# Accelerator coverage under leveller deactivation

In the model treated here, an accelerator and a leveller compete for the sites of an electrode, and the leveller can also take a site that the accelerator already holds. The quantity to be derived is the steady fraction of sites held by accelerator, together with its dependence on the rate at which leveller leaves the surface.

## 1. The premises

**Premise 1: sites.** The surface has a constant area and a constant number of equivalent sites. Each site is vacant, held by accelerator, or held by leveller, where "vacant" means that it holds neither additive. A polymeric leveller is counted in segments that occupy one site each and are taken to act independently. The fractions of sites in the three states, called coverages, are $\theta_v$, $\theta_a$ and $\theta_\ell$, so that

$$
\theta_v+\theta_a+\theta_\ell=1. \tag{1}
$$

**Premise 2: steps.** A site changes its state by four steps. Each rate is a probability per unit time for one site in the starting state, and has the unit s⁻¹.

| Step | Change of the site | Rate |
|---|---|---|
| Accelerator fills a vacancy | vacant → accelerator | $A$ |
| Leveller fills a vacancy | vacant → leveller | $L$ |
| Leveller replaces accelerator | accelerator → leveller | $R$ |
| Leveller leaves | leveller → vacant | $d$ |

The third step is what we call deactivation. The fourth combines desorption and burial in the growing metal, both of which are taken to leave a vacant site.

**Premise 3: constant rates.** The potential, the temperature and the additive concentrations next to the surface are fixed. The four rates are constants, independent of the states of neighbouring sites and of the time a site has spent in its present state. They are positive unless a limit is stated.

**Premise 4: no other steps.** Accelerator does not leave spontaneously and does not replace leveller. Once replaced, it is gone from the surface.

## 2. The balance equations

The flux of a step, counted in events per site and per unit time, is its rate multiplied by the fraction of sites in its starting state. The four fluxes are therefore $A\theta_v$, $L\theta_v$, $R\theta_a$ and $d\,\theta_\ell$.

> **Predict.** Give each flux a sign in the balance of each coverage. Does the replacement flux appear in the balance of vacancies?

Each flux is a loss for its starting state and a gain for its final state. With a dot for the time derivative,

$$
\dot\theta_a=A\theta_v-R\theta_a, \tag{2}
$$

$$
\dot\theta_\ell=L\theta_v+R\theta_a-d\,\theta_\ell, \tag{3}
$$

$$
\dot\theta_v=d\,\theta_\ell-(A+L)\theta_v. \tag{4}
$$

Replacement is absent from (4), because the site passes directly from one occupant to the other. The three right-hand sides add to zero, so the normalisation (1) is preserved in time. It follows that any two of the balances imply the third, and that (1) is needed to complete the set.

## 3. The steady state

In a steady state all three time derivatives vanish. Equation (2) then ties the vacancies to the accelerator:

$$
\theta_v=\frac{R}{A}\,\theta_a. \tag{5}
$$

> **Predict.** The next step is to find $\theta_\ell/\theta_v$. Leveller fills vacancies at $L$ and leaves at $d$. Is the ratio $L/d$?

It is larger, because leveller also gains sites by replacement. By (5) the replacement flux $R\theta_a$ equals $A\theta_v$, so the steady form of (3) reads

$$
d\,\theta_\ell=L\theta_v+A\theta_v.
$$

The rate $A$ appears here because every site that the accelerator takes is later handed to the leveller. Dividing by $d$ and using (5) once more gives

$$
\theta_\ell=\frac{A+L}{d}\,\theta_v=\frac{R(A+L)}{A\,d}\,\theta_a. \tag{6}
$$

> **Predict.** Both $\theta_v$ and $\theta_\ell$ are now multiples of $\theta_a$. Which equation fixes their common scale, and what does it give?

Insert (5) and (6) into the normalisation (1):

$$
\theta_a\left[1+\frac{R}{A}+\frac{R(A+L)}{A\,d}\right]=1.
$$

Multiplying by $A$ and solving gives the steady accelerator coverage under Premises 1 to 4:

$$
\boxed{\;\theta_a=\frac{A}{A+R+\dfrac{R(A+L)}{d}}\;} \tag{7}
$$

The three terms of the denominator are proportional to the accelerator, vacancy and leveller coverages, in that order. With the abbreviation

$$
D=d(A+R)+R(A+L),
$$

the complete solution is

$$
\theta_a=\frac{A\,d}{D},\qquad \theta_v=\frac{R\,d}{D},\qquad \theta_\ell=\frac{R(A+L)}{D}. \tag{8}
$$

The numerators are positive and add to $D$, so each coverage lies between 0 and 1. Each step of the elimination was forced, so this steady state is unique.

## 4. How slow removal amplifies the antagonism

> **Predict.** Switch off replacement by setting $R=0$, but keep $L$ much larger than $A$. How much of the surface does the accelerator hold in the steady state?

It holds all of it, since (7) gives $\theta_a=1$ at $R=0$ for any positive $A$ and $d$. Leveller keeps releasing its sites, whereas a site taken by accelerator then has no exit. A steady loss of accelerator in this model therefore requires replacement.

We measure the antagonism by the number of sites without accelerator per site with accelerator, $\Omega=(1-\theta_a)/\theta_a$. Equation (7) turns this into a product:

$$
\Omega=\frac{R}{A}\,G,\qquad G=1+\frac{A+L}{d}. \tag{9}
$$

As $d\to\infty$, leveller leaves as soon as it arrives, $G\to1$, and the antagonism is the bare ratio $R/A$. The factor $G$ is thus the amplification caused by the leveller's stay on the surface. It equals 2 at $d=A+L$ and grows as $(A+L)/d$ when $d\ll A+L$.

Equation (6) gives $G$ a direct meaning:

$$
G=\frac{\theta_v+\theta_\ell}{\theta_v}.
$$

Of the sites that lack accelerator, a fraction $1/G$ is vacant and open to it, and the rest are blocked by leveller.

> **Predict.** At what removal rate has the coverage fallen to half of its fast-removal value? Is it $d=A+L$?

Take the factor $A+R$ out of the denominator of (7):

$$
\theta_a=\frac{\theta_\infty}{1+d_*/d},\qquad \theta_\infty=\frac{A}{A+R},\qquad d_*=\frac{R(A+L)}{A+R}. \tag{10}
$$

The coverage is half of its fast-removal value $\theta_\infty$ at $d=d_*$, which is smaller than $A+L$ by the factor $R/(A+R)$. For $d\ll d_*$, equation (10) becomes

$$
\theta_a\simeq\frac{A\,d}{R(A+L)},
$$

which tends to zero in proportion to $d$. However small the positive ratio $R/A$ may be, sufficiently slow removal therefore drives the accelerator coverage as low as we choose.

The sensitivity to $d$ follows by differentiating $\ln\theta_a=\ln(A\,d)-\ln D$:

$$
\frac{\partial\ln\theta_a}{\partial\ln d}=1-\frac{d(A+R)}{D}=\theta_\ell. \tag{11}
$$

A small fractional change in the removal rate changes the accelerator coverage by that fraction multiplied by the leveller coverage.

## 5. The same result from the life of one site

By Premise 3, the time spent in a state is exponentially distributed, with a mean equal to the reciprocal of the total exit rate. Where a state has two exits, each is chosen in proportion to its rate. A site thus holds accelerator for a mean time $1/R$, holds leveller for $1/d$, and stays vacant for $1/(A+L)$.

> **Predict.** A site has just lost its accelerator. On average, how many stays of leveller does it go through before accelerator returns?

The first stay begins with the replacement itself. After each stay the site is vacant, and accelerator wins it with probability $p=A/(A+L)$. The probability of $n$ stays is then $p(1-p)^{n-1}$, and the mean number is

$$
\bar n=\sum_{n=1}^{\infty}n\,p(1-p)^{n-1}=\frac1p=\frac{A+L}{A}.
$$

Each stay is followed by one vacant interval, so the mean time without accelerator is

$$
T=\frac{A+L}{A}\left(\frac1d+\frac1{A+L}\right)=\frac{G}{A}. \tag{12}
$$

Successive cycles of a site are independent, identically distributed and of finite mean length. The renewal-reward theorem then gives the long-run fraction of time with accelerator as a ratio of mean times:

$$
\frac{1/R}{1/R+T}=\frac{A}{A+RG}.
$$

Inserting $G$ from (9) reproduces (7). Slow removal leaves the accelerator's residence time $1/R$ unchanged and lengthens the wait for its return from $1/A$ to $G/A$.

## 6. The approach to the steady state

To follow the coverages in time, eliminate $\theta_v$ from (2) and (3) by means of (1):

$$
\begin{pmatrix}\dot\theta_a\\ \dot\theta_\ell\end{pmatrix}
=\begin{pmatrix}A\\ L\end{pmatrix}
-M\begin{pmatrix}\theta_a\\ \theta_\ell\end{pmatrix},
\qquad
M=\begin{pmatrix}A+R&A\\ L-R&L+d\end{pmatrix}.
$$

The deviation $\mathbf x$ from the steady state obeys $\dot{\mathbf x}=-M\mathbf x$. It is a combination of terms $e^{-\lambda t}$, where $\lambda$ runs over the eigenvalues of $M$, with a possible extra factor $t$ if they coincide. The trace of $M$ is $S=A+L+R+d$, and its determinant is

$$
(A+R)(L+d)-A(L-R)=d(A+R)+R(A+L)=D.
$$

The eigenvalues therefore solve $\lambda^2-S\lambda+D=0$:

$$
\lambda_\pm=\frac{S\pm\sqrt{S^2-4D}}{2}. \tag{13}
$$

If the roots are real, both are positive, because $D>0$ makes the square root smaller than $S$. If they are complex, their real part is $S/2>0$. In either case the deviation decays, so the surface reaches (8) from any initial coverages. We define the relaxation time as $\tau=1/\operatorname{Re}\lambda_-$.

> **Predict.** As $d\to0$, the leveller's stay $1/d$ grows without bound. Does $\tau$ do the same?

It stays finite. At $d=0$ the characteristic polynomial factorises as

$$
\lambda^2-(A+L+R)\lambda+R(A+L)=(\lambda-R)(\lambda-A-L),
$$

so $\tau$ tends to the larger of $1/R$ and $1/(A+L)$. These are the mean times for replacing accelerator and for filling a vacancy, and neither step waits for leveller to leave.

## 7. Dependence on the concentrations

**Premise 5: first-order supply.** Let $c_a$ be the concentration of accelerator next to the surface and $c_\ell$ that of leveller segments. We take

$$
A=k_Ac_a,\qquad L=k_Lc_\ell,\qquad R=k_Rc_\ell,
$$

with $k_A$, $k_L$, $k_R$ and $d$ independent of both concentrations.

> **Predict.** Can a large enough accelerator concentration bring $\theta_a$ as close to 1 as we like?

Take the reciprocal of (7) and collect the terms that contain $A$:

$$
\frac1{\theta_a}=1+\frac{R}{d}+\frac{R(L+d)}{A\,d}.
$$

The last term is positive and falls to zero as $A$ grows. The coverage therefore rises towards a ceiling below 1:

$$
\theta_a<\theta_{\max}=\frac{d}{d+R}. \tag{14}
$$

Even when accelerator wins every vacancy at once, each residence of mean length $1/R$ is followed by one leveller stay of mean length $1/d$.

> **Predict.** The leveller concentration enters both $R$ and $L$. With what power of $c_\ell$ does the antagonism grow?

Substituting Premise 5 into (9) gives a linear term and a quadratic term:

$$
\Omega=\frac{k_Rc_\ell\,(A+d+k_Lc_\ell)}{A\,d},\qquad
\frac{\partial\ln\Omega}{\partial\ln c_\ell}=1+\frac{L}{A+L+d}. \tag{15}
$$

The local exponent lies between 1 and 2. It approaches 2 when $L\gg A+d$, where more leveller both shortens the accelerator's residence and lengthens the wait for its return in the same proportion.

The accelerator holds half of the sites when $\Omega=1$. By (15), the leveller concentration $c_{1/2}$ at which this happens obeys

$$
k_Rk_L\,c_{1/2}^2+k_R(A+d)\,c_{1/2}-A\,d=0.
$$

The product of the two roots is negative, so one root is positive. Writing it by the quadratic formula and rationalising the numerator gives

$$
c_{1/2}=\frac{2A\,d}{k_R\left[A+d+\sqrt{(A+d)^2+4k_LA\,d/k_R}\right]}. \tag{16}
$$

As $d\to\infty$ this tends to $A/k_R$, and as $d\to0$ it behaves as $d/k_R$. With slow removal, the leveller concentration needed for half coverage is thus set by the removal rate and becomes independent of the accelerator concentration.

> **Predict.** Which raises $\theta_a$ more: multiplying $c_a$ by a factor $q>1$, or dividing $c_\ell$ by $q$?

Equation (7) is unchanged when all four rates are multiplied by the same number. Dividing $L$ and $R$ by $q$ is therefore equivalent to multiplying both $A$ and $d$ by $q$. Raising $c_a$ multiplies $A$ and leaves $d$ as it was, and by (11) the coverage increases with $d$. Diluting the leveller gives the larger coverage.

## 8. Numerical illustration: MPS with a polyvinylimidazole leveller

Consider a model copper plating bath in which MPS (3-mercapto-1-propanesulfonate) is the accelerator and polyvinylimidazole (PVI) is the leveller. The concentrations next to the surface are given as $c_a$ = 0.05 mol/m³ of MPS and $c_\ell$ = 0.01 mol/m³ of PVI segments.

The rate coefficients are assumed parameters: $k_A$ = 2 m³/(mol s), $k_L$ = 20 m³/(mol s) and $k_R$ = 1 m³/(mol s). We compare four assumed removal rates, from 1 s⁻¹ down to 0.001 s⁻¹. All the results below belong to this model and are not measured properties of MPS or PVI.

Premise 5 gives $A$ = 0.100 s⁻¹, $L$ = 0.200 s⁻¹ and $R$ = 0.0100 s⁻¹. From (10), the fast-removal coverage is $\theta_\infty$ = 0.909, and it is halved at $d_*$ = 0.0273 s⁻¹.

> **Predict.** MPS fills a vacancy ten times faster than PVI replaces MPS. Will MPS hold most of the surface at all four removal rates?

The table follows from (8), (9), (13) and (16), with real eigenvalues in every row.

| Assumed $d$ (s⁻¹) | $G$ | $\theta_a$ | $\theta_\ell$ | $\theta_v$ | $\tau$ (s) | $c_{1/2}$ (mol/m³) |
|---|---|---|---|---|---|---|
| 1 | 1.30 | 0.885 | 0.0265 | 0.0885 | 10.8 | 0.0484 |
| 0.1 | 4 | 0.714 | 0.214 | 0.0714 | 26.6 | 0.0179 |
| 0.01 | 31 | 0.244 | 0.732 | 0.0244 | 74.8 | 0.00484 |
| 0.001 | 301 | 0.0322 | 0.965 | 0.00322 | 96.7 | 8.48 × 10⁻⁴ |

MPS holds most of the surface in the first two rows, where $d>d_*$, and PVI holds most of it in the last two, where $d<d_*$. From the first row to the last, the MPS coverage falls by a factor of 27.5, although $A$, $L$ and $R$ are unchanged.

The steady coverages (8) are plotted against the removal rate $d$ on a logarithmic axis, at fixed $A$ = 0.100 s⁻¹, $L$ = 0.200 s⁻¹ and $R$ = 0.0100 s⁻¹. As removal slows, the MPS coverage falls from its plateau $\theta_\infty$ = 0.909, passes half of that value at $d_*$ = 0.0273 s⁻¹ and tends to zero. The sites it loses go to PVI, since by (5) the vacant fraction falls in proportion to $\theta_a$.

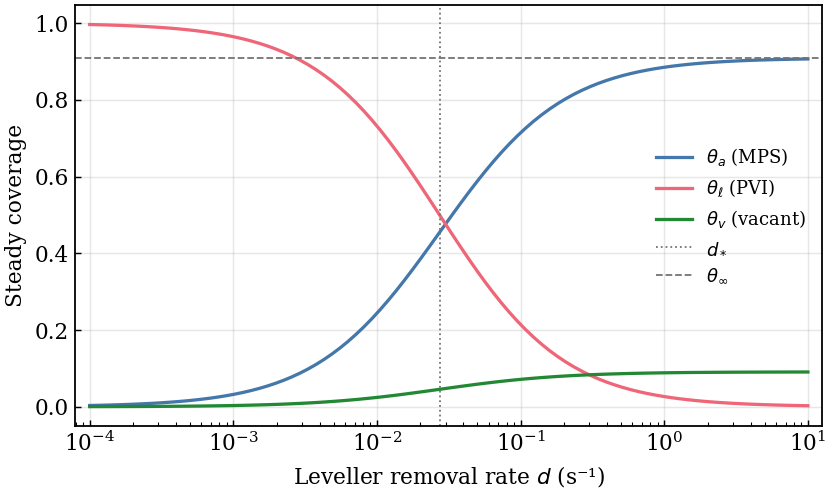

In the last row a site keeps its MPS for 100 s on average. It then goes through a mean of 3.0 stays of PVI, and by (12) it waits 3010 s for MPS to return.

At this slowest removal rate, a tenfold increase of the MPS concentration raises the coverage from 0.0322 to 0.0769, below the ceiling $\theta_{\max}$ = 0.0909 set by (14). A tenfold dilution of the PVI, at the original MPS concentration, raises it to 0.452.